\section*{The spin--spin constant $\lambda$ of a $\pi^2\;{}^3\Sigma^-$ state}

\textbf{Problem.} Derive the first-order (dipolar) and second-order (spin--orbit) parts of $\lambda$ for the ${}^3\Sigma^-$ term of a $\pi^2$ configuration. Replace the perturbation result by the solution of a $2\times2$ problem, and compare the two for models of BiH and BiF.

\subsection*{1. Premises and conventions}

(P1) The nuclei are fixed on the $z$ axis and the molecule does not rotate. Angular momenta are in units of $\hbar$. The eigenvalues of $L_z$ and $S_z$ are $\Lambda$ and $M$, and $\Omega=\Lambda+M$.

(P2) Two electrons outside closed shells occupy one pair of smooth, normalised orbitals $\pi_\pm=f(\rho,z)\,e^{\pm i\varphi}$, with $f$ real. The closed shells supply an axially symmetric potential. The Hamiltonian is restricted to the six states of this configuration.

(P3) The Hamiltonian is $H=H_0+H_{SS}+H_{SO}$. The spin-free part $H_0$ includes the Coulomb repulsion. With $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, the magnetic dipole interaction, taken without a contact term, is in SI units
\begin{equation}
H_{SS}=C\,\frac{r_{12}^2\,\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf r_{12})(\mathbf s_2\cdot\mathbf r_{12})}{r_{12}^5},
\qquad C=\frac{\mu_0}{4\pi}\,g_e^2\mu_B^2 .
\label{eq:hss}
\end{equation}
The spin--orbit interaction is a one-electron operator centred on the heavy nucleus, which is the origin:
\begin{equation}
H_{SO}=\sum_{i=1}^{2}\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i,
\qquad a=\langle\pi_\pm|\xi|\pi_\pm\rangle>0 .
\label{eq:hso}
\end{equation}

\subsection*{2. Definition of $\lambda$}

$H$ commutes with $L_z+S_z$ and with reflection in a plane containing the axis, which reverses $\Omega$. The components $\Omega=\pm1$ of a ${}^3\Sigma$ state are therefore degenerate, and one number describes the three levels apart from their mean energy. It is defined by the traceless operator
\begin{equation}
H_{\rm eff}=\tfrac23\lambda\,(3S_z^2-\mathbf S^2).
\label{eq:heff}
\end{equation}
For $S=1$ the eigenvalues are $\tfrac23\lambda$ for $M=\pm1$ and $-\tfrac43\lambda$ for $M=0$, so
\begin{equation}
2\lambda=E(\Omega=\pm1)-E(\Omega=0).
\label{eq:split}
\end{equation}
For $S=0$ both $S_z^2$ and $\mathbf S^2$ are zero. For $S=\tfrac12$ they equal $\tfrac14$ and $\tfrac34$, and $3S_z^2-\mathbf S^2$ is again zero. The $\lambda$ term thus vanishes for $S<1$.

\subsection*{3. Zeroth-order states}

The spatial functions with $\Lambda=0$ are
\begin{equation}
\Phi_\pm=\frac{1}{\sqrt2}\bigl[\pi_+(1)\pi_-(2)\pm\pi_-(1)\pi_+(2)\bigr],
\end{equation}
and the spin functions $\chi_{S,M}$ are
\begin{equation}
\chi_{1,1}=\alpha\alpha,\quad
\chi_{1,0}=\frac{\alpha\beta+\beta\alpha}{\sqrt2},\quad
\chi_{1,-1}=\beta\beta,\quad
\chi_{0,0}=\frac{\alpha\beta-\beta\alpha}{\sqrt2}.
\end{equation}
Antisymmetry under exchange of the electrons allows six products:
\begin{equation}
|{}^3\Sigma^-,M\rangle=\Phi_-\chi_{1,M},\qquad
|{}^1\Sigma^+\rangle=\Phi_+\chi_{0,0},\qquad
|{}^1\Delta,\pm2\rangle=\pi_\pm(1)\pi_\pm(2)\,\chi_{0,0}.
\label{eq:states}
\end{equation}
Reflection in the $xz$ plane interchanges $\pi_+$ and $\pi_-$, so it multiplies $\Phi_\pm$ by $\pm1$; this gives the superscripts on $\Sigma$. On the spins it acts as a half turn about $y$, which leaves $\chi_{0,0}$ unchanged and reverses the sign of $\chi_{1,0}$. Hence $|{}^3\Sigma^-,0\rangle$ and $|{}^1\Sigma^+\rangle$ both have the symmetry $\Omega=0^+$.

All six states have the same one-electron energy. Since $|\pi_+|^2=|\pi_-|^2$, they also share one Coulomb integral $J$. With the overlap density $n=\pi_+^*\pi_-$, the exchange integral is $K=\frac{e^2}{4\pi\varepsilon_0}\iint n^*(1)\,n(2)\,r_{12}^{-1}\,d^3r_1\,d^3r_2$. This is twice the electrostatic self-energy of the charge density $en$ and is therefore positive. The repulsion energies are $J-K$ for ${}^3\Sigma^-$, $J$ for ${}^1\Delta$ and $J+K$ for ${}^1\Sigma^+$. With the unperturbed triplet as the zero of energy, ${}^1\Delta$ lies at $K$ and ${}^1\Sigma^+$ at twice that energy,
\begin{equation}
\Delta E=E_0({}^1\Sigma^+)-E_0({}^3\Sigma^-)=(J+K)-(J-K)>0 .
\end{equation}

\subsection*{4. First order: the dipolar part}

Write Eq.~\eqref{eq:hss} as $H_{SS}=C\sum_{jk}t_{jk}s_{1j}s_{2k}$, with the symmetric traceless tensor
\begin{equation}
t_{jk}=\frac{r_{12}^2\,\delta_{jk}-3\,(\mathbf r_{12})_j\,(\mathbf r_{12})_k}{r_{12}^5}.
\end{equation}
For one spin $\tfrac12$, $s_js_k+s_ks_j=\tfrac12\delta_{jk}$, so $\sum_{jk}t_{jk}s_js_k=\tfrac14\operatorname{tr}t=0$. Expanding $S_jS_k$ with $\mathbf S=\mathbf s_1+\mathbf s_2$ then leaves the two equal cross terms, and
\begin{equation}
H_{SS}=\frac C2\sum_{jk}t_{jk}S_jS_k .
\label{eq:sts}
\end{equation}
This operator annihilates the singlets. Being Hermitian, it has no element between a singlet and the triplet.

Within the triplet, $t_{jk}$ is averaged over $|\Phi_-|^2$. Define
\begin{equation}
Q=\Bigl\langle\Phi_-\Bigm|\frac{3z_{12}^2-r_{12}^2}{r_{12}^5}\Bigm|\Phi_-\Bigr\rangle=-\langle t_{zz}\rangle .
\end{equation}
The integral converges because $\Phi_-$ vanishes at $\mathbf r_1=\mathbf r_2$. The density is unchanged when both electrons are rotated about $z$, so the averaged tensor is diagonal with $\langle t_{xx}\rangle=\langle t_{yy}\rangle$. Its zero trace fixes both at $Q/2$. Equation~\eqref{eq:sts} becomes
\begin{equation}
\langle H_{SS}\rangle=\frac C2\Bigl[\frac Q2\,(\mathbf S^2-S_z^2)-Q\,S_z^2\Bigr]
=-\frac{CQ}{4}\,(3S_z^2-\mathbf S^2).
\end{equation}
Comparison with Eq.~\eqref{eq:heff} gives $\tfrac23\lambda^{(1)}=-CQ/4$, that is,
\begin{equation}
\boxed{\;\lambda^{(1)}=-\frac38\,\frac{\mu_0g_e^2\mu_B^2}{4\pi}
\Bigl\langle\frac{3z_{12}^2-r_{12}^2}{r_{12}^5}\Bigr\rangle\;}
\label{eq:lam1}
\end{equation}

\subsection*{5. The dipolar average for a Gaussian orbital}

Take the model orbital $\pi_\pm\propto(x\pm iy)\,e^{-r^2/b^2}$ of width $b$. Then
\begin{equation}
\Phi_-\propto(x_1y_2-x_2y_1)\,e^{-(r_1^2+r_2^2)/b^2}.
\end{equation}
Introduce $\mathbf R=(\mathbf r_1+\mathbf r_2)/2=(X,Y,Z)$. The prefactor becomes $x_{12}Y-y_{12}X$, and $r_1^2+r_2^2=2R^2+r_{12}^2/2$. When $|\Phi_-|^2$ is integrated over $\mathbf R$, the term in $XY$ drops out, and $X^2$ and $Y^2$ give equal integrals. The distribution of $\mathbf r_{12}$ is therefore proportional to
\begin{equation}
(x_{12}^2+y_{12}^2)\,e^{-r_{12}^2/b^2}=r_{12}^2\,(1-u^2)\,e^{-r_{12}^2/b^2},
\qquad u=z_{12}/r_{12}.
\end{equation}
The average factorises into an angular and a radial part:
\begin{equation}
Q=\frac{\int_{-1}^{1}(3u^2-1)(1-u^2)\,du}{\int_{-1}^{1}(1-u^2)\,du}\;
\frac{\int_0^\infty r\,e^{-r^2/b^2}\,dr}{\int_0^\infty r^4e^{-r^2/b^2}\,dr}
=-\frac25\cdot\frac{4}{3\sqrt\pi\,b^3}.
\end{equation}
Equation~\eqref{eq:lam1} then gives a positive constant,
\begin{equation}
\lambda^{(1)}=\frac{C}{5\sqrt\pi\,b^3}.
\label{eq:gauss}
\end{equation}

\subsection*{6. Second order: the spin--orbit part}

In $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$ the ladder terms change the orbital projection by one unit. The projections of $\pi_\pm$ differ by zero or two, so these terms have no elements within the configuration. Equation~\eqref{eq:hso} reduces to
\begin{equation}
H_{SO}=a\,(l_{1z}s_{1z}+l_{2z}s_{2z})
=\frac a2\bigl[L_zS_z+(l_{1z}-l_{2z})(s_{1z}-s_{2z})\bigr].
\end{equation}
Each state of Eq.~\eqref{eq:states} has $\Lambda=0$ or $M=0$, so $L_zS_z$ contributes nothing. The factor $l_{1z}-l_{2z}$ annihilates the ${}^1\Delta$ states, and $s_{1z}-s_{2z}$ annihilates $\chi_{1,\pm1}$. For the remaining two states,
\begin{equation}
(l_{1z}-l_{2z})\Phi_\mp=2\Phi_\pm,\qquad
(s_{1z}-s_{2z})\chi_{1,0}=\chi_{0,0},\qquad
(s_{1z}-s_{2z})\chi_{0,0}=\chi_{1,0}.
\end{equation}
It follows that
\begin{equation}
H_{SO}|{}^3\Sigma^-,0\rangle=a\,|{}^1\Sigma^+\rangle,\qquad
H_{SO}|{}^1\Sigma^+\rangle=a\,|{}^3\Sigma^-,0\rangle .
\label{eq:coupling}
\end{equation}
Thus $H_{SO}$ has no diagonal element and causes no first-order shift. Of the three triplet components, only $\Omega=0^+$ is coupled, and its partner is ${}^1\Sigma^+$. Second-order perturbation theory gives
\begin{equation}
E^{(2)}(0^+)=-\frac{a^2}{\Delta E},\qquad E^{(2)}(\pm1)=0 .
\end{equation}
These shifts equal a common displacement $-a^2/(3\Delta E)$ plus the eigenvalues of Eq.~\eqref{eq:heff}, with the constant fixed by Eq.~\eqref{eq:split}:
\begin{equation}
\boxed{\;\lambda^{(2)}=\frac{a^2}{2\,[E_0({}^1\Sigma^+)-E_0({}^3\Sigma^-)]}\;}
\label{eq:lam2}
\end{equation}
To first order in $H_{SS}$ and second order in $H_{SO}$, $\lambda=\lambda^{(1)}+\lambda^{(2)}$. Both parts multiply the same operator, so the triplet splitting determines their sum and does not separate them.

\subsection*{7. The $2\times2$ solution}

By Steps 4 and 6, the states $\Omega=\pm1$ are eigenstates of the full $H$ with energy $\tfrac23\lambda^{(1)}$, and ${}^1\Delta$ stays at $\Delta E/2$. In the basis $|{}^3\Sigma^-,0\rangle$, $|{}^1\Sigma^+\rangle$, Eq.~\eqref{eq:coupling} gives the remaining block
\begin{equation}
H(0^+)=\begin{pmatrix}-\tfrac43\lambda^{(1)}&a\\ a&\Delta E\end{pmatrix}.
\end{equation}
Let $G=\Delta E+\tfrac43\lambda^{(1)}$ be the gap between the diagonal elements, taken positive, and let $\eta=a/G$. Putting $E=-\tfrac43\lambda^{(1)}+\varepsilon$ turns the secular equation into $\varepsilon(\varepsilon-G)=a^2$, whence
\begin{equation}
E_\pm=-\tfrac43\lambda^{(1)}+\frac G2\Bigl(1\pm\sqrt{1+4\eta^2}\Bigr).
\label{eq:roots}
\end{equation}
The lower root joins the triplet as $a\to0$. Together with the pair $\Omega=\pm1$ it has the level pattern of Step 2, so Eq.~\eqref{eq:heff} applies with an effective spin 1. Equation~\eqref{eq:split} reads $2\lambda=\tfrac23\lambda^{(1)}-E_-$, and
\begin{equation}
\boxed{\;\lambda=\lambda^{(1)}+\lambda_{SO},\qquad
\lambda_{SO}=\frac14\Bigl(\sqrt{G^2+4a^2}-G\Bigr)\;}
\label{eq:full}
\end{equation}
This holds under (P1)--(P3) with $G>0$, for any size of $a$.

The lower eigenvector is $\cos\gamma\,|{}^3\Sigma^-,0\rangle-\sin\gamma\,|{}^1\Sigma^+\rangle$, where $\tan2\gamma=2\eta$ and $0<\gamma<\pi/4$. Its singlet weight is
\begin{equation}
w=\sin^2\gamma=\frac12\Bigl(1-\frac{1}{\sqrt{1+4\eta^2}}\Bigr).
\label{eq:weight}
\end{equation}

The binomial expansion of Eq.~\eqref{eq:full} is the perturbation series in $a$:
\begin{equation}
\lambda_{SO}=\frac G2\,\bigl(\eta^2-\eta^4+2\eta^6-\dots\bigr).
\label{eq:series}
\end{equation}
Its leading term $\tfrac12\,a^2/G$ reduces to Eq.~\eqref{eq:lam2} for $|\lambda^{(1)}|\ll\Delta E$. That term exceeds $\lambda_{SO}$ by the factor
\begin{equation}
\frac{\tfrac12\,a^2/G}{\lambda_{SO}}=\frac{1+\sqrt{1+4\eta^2}}{2},
\label{eq:ratio}
\end{equation}
so Eq.~\eqref{eq:lam2} also requires $\eta^2\ll1$. The square root has branch points at $\eta=\pm i/2$. The series therefore diverges for $\eta>\tfrac12$, and Eq.~\eqref{eq:full} must be used there. For $\eta\to\infty$ it approaches $\lambda_{SO}=a/2-G/4$, which is linear in $a$.

\subsection*{8. Numerical illustration: models of BiH and BiF}

Represent each molecule by the $\pi^2$ model (P1)--(P3), and quote energies divided by $hc$. The constants $a$ and $\Delta E$ are independent assumed parameters, listed in the table. For the dipolar part take the orbital of Step 5 with an assumed width $b=$ 1.5 \AA\ in both cases. All results belong to these models and are not data on the real molecules.

With $C/hc=$ 1.74 cm$^{-1}$\,\AA$^3$, Eq.~\eqref{eq:gauss} gives $\lambda^{(1)}=$ 0.058 cm$^{-1}$ for both models. The other quantities follow from the equations indicated.

\begin{center}
\begin{tabular}{lrr}
\hline
 & BiH model & BiF model\\
\hline
$a$ (assumed), cm$^{-1}$ & 9000 & 10000\\
$\Delta E$ (assumed), cm$^{-1}$ & 12000 & 9000\\
$\eta=a/G$ & 0.750 & 1.111\\
$\lambda^{(2)}$, Eq.~\eqref{eq:lam2}, cm$^{-1}$ & 3375 & 5556\\
Eq.~\eqref{eq:series} through $\eta^4$, cm$^{-1}$ & 1477 & -1303\\
$E_-$, Eq.~\eqref{eq:roots}, cm$^{-1}$ & -4817 & -6466\\
$E_+$, Eq.~\eqref{eq:roots}, cm$^{-1}$ & 16817 & 15466\\
$\lambda$, Eq.~\eqref{eq:full}, cm$^{-1}$ & 2408 & 3233\\
Singlet weight $w$, Eq.~\eqref{eq:weight} & 0.223 & 0.295\\
Factor of Eq.~\eqref{eq:ratio} & 1.40 & 1.72\\
\hline
\end{tabular}
\end{center}

In both models $\lambda_{SO}$ exceeds $\lambda^{(1)}$ by more than four orders of magnitude, and $\eta>\tfrac12$, so the perturbation series diverges. The second-order value is too large in both. Adding the fourth-order term makes it too small in the BiH model and gives the wrong sign in the BiF model. The $2\times2$ solution places the $\Omega=\pm1$ pair above the lower $0^+$ level by $2\lambda=$ 4817 cm$^{-1}$ in the BiH model and by $2\lambda=$ 6466 cm$^{-1}$ in the BiF model.

The $2\times2$ solution bends away from the parabola $\eta^2/2$ and toward the straight line $\eta/2-\tfrac14$ when $\lambda_{SO}/G$ is plotted against $\eta=a/G$, a form in which no other parameter remains. The series through $\eta^2$ lies above it, while the series through $\eta^4$ lies below it and turns negative at $\eta=1$. Both models fall beyond the convergence limit $\eta=\tfrac12$, and the BiF model also falls beyond this change of sign.

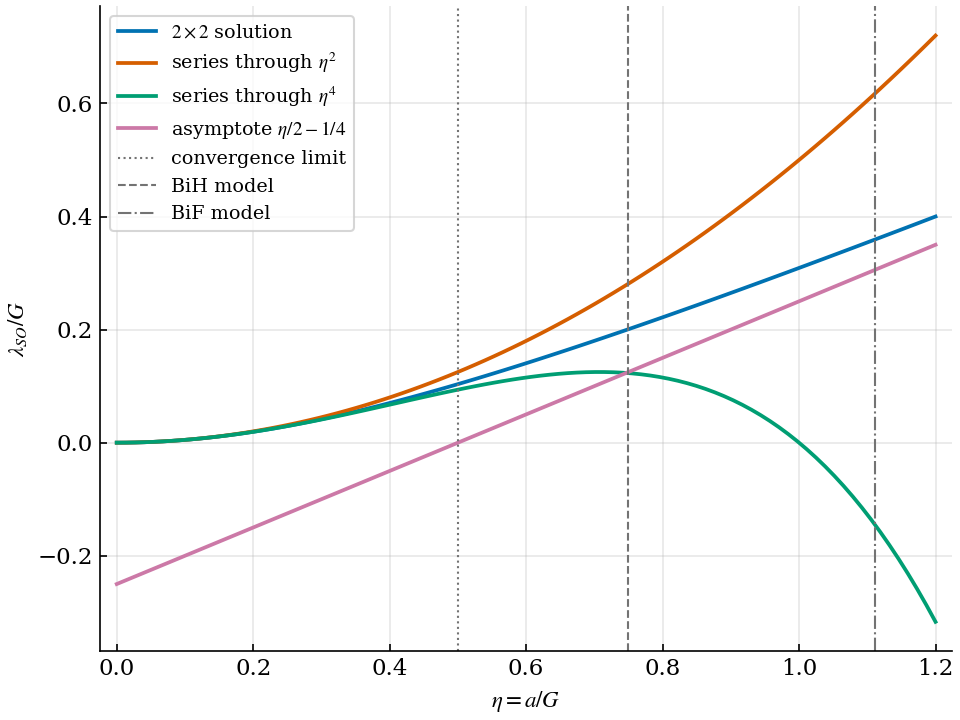

